# Prediction: a tenfold weaker damping

A model atom, one electron in a one-dimensional soft-Coulomb well, is struck by a short electric pulse, and its ringing dipole is turned into an absorption spectrum. The computed signal must be faded out in time, and the fading spreads the strong bound line at 7.27 eV over other energies. The black points show the continuum absorption that one wants, obtained separately from stationary states. Suppose the exponential damping constant $\gamma$ is lowered from 1.09 to 0.109 eV, with the record long enough for the signal to die away.

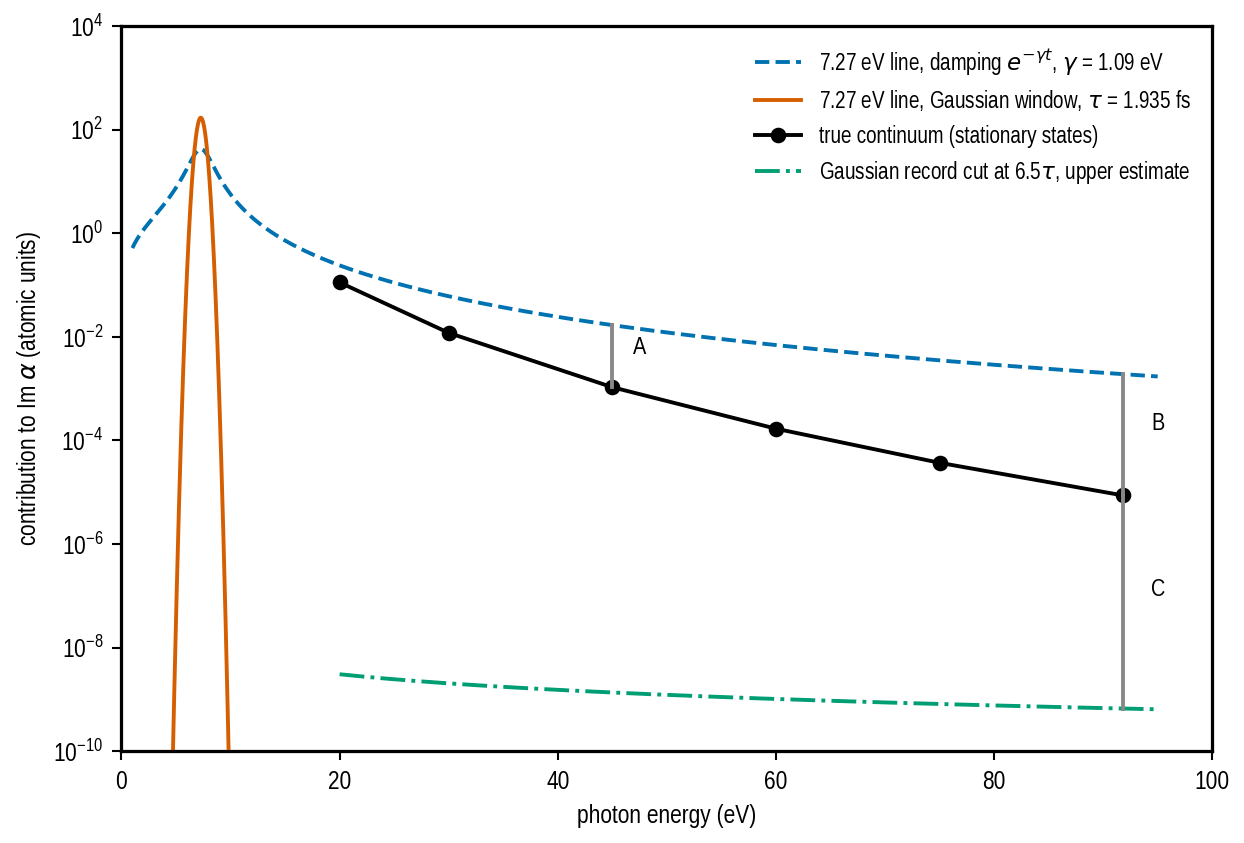

**Predicted change.** Where the distance from the line is much larger than $\gamma$, the height of the blue dashed curve is proportional to $\gamma$, and its shape no longer depends on $\gamma$. From 20 eV upward the whole wing should therefore slide down by one decade, almost rigidly. At the line itself the height goes as $1/\gamma$, so the blue peak should climb by one decade and overtop the orange one.

Slide the wing down by eye and it meets the black curve between the second and third points. This crossing, absent now, divides the spectrum:

- **At 20 eV**, the false absorption drops to about a fifth of the true one: usable for a rough value.
- **At 45 eV**, gap A is slightly more than one decade, so the false part still wins, narrowly.
- **At 92 eV**, take one decade off gap B. What remains is still more than a factor of ten, and the continuum stays buried.

The price is a record ten times longer for the same final decay. To push the false part down to 1% of the true one at 92 eV, $\gamma$ must fall by all of gap B plus two further decades. The damping time $\hbar/\gamma$, now 0.6 fs, would then exceed 10 ps.

The Gaussian window needs no such effort. At 92 eV its line has long since left the plot, and even the upper estimate for cutting its record short lies below the continuum by the whole of gap C: negligible at 1.935 fs.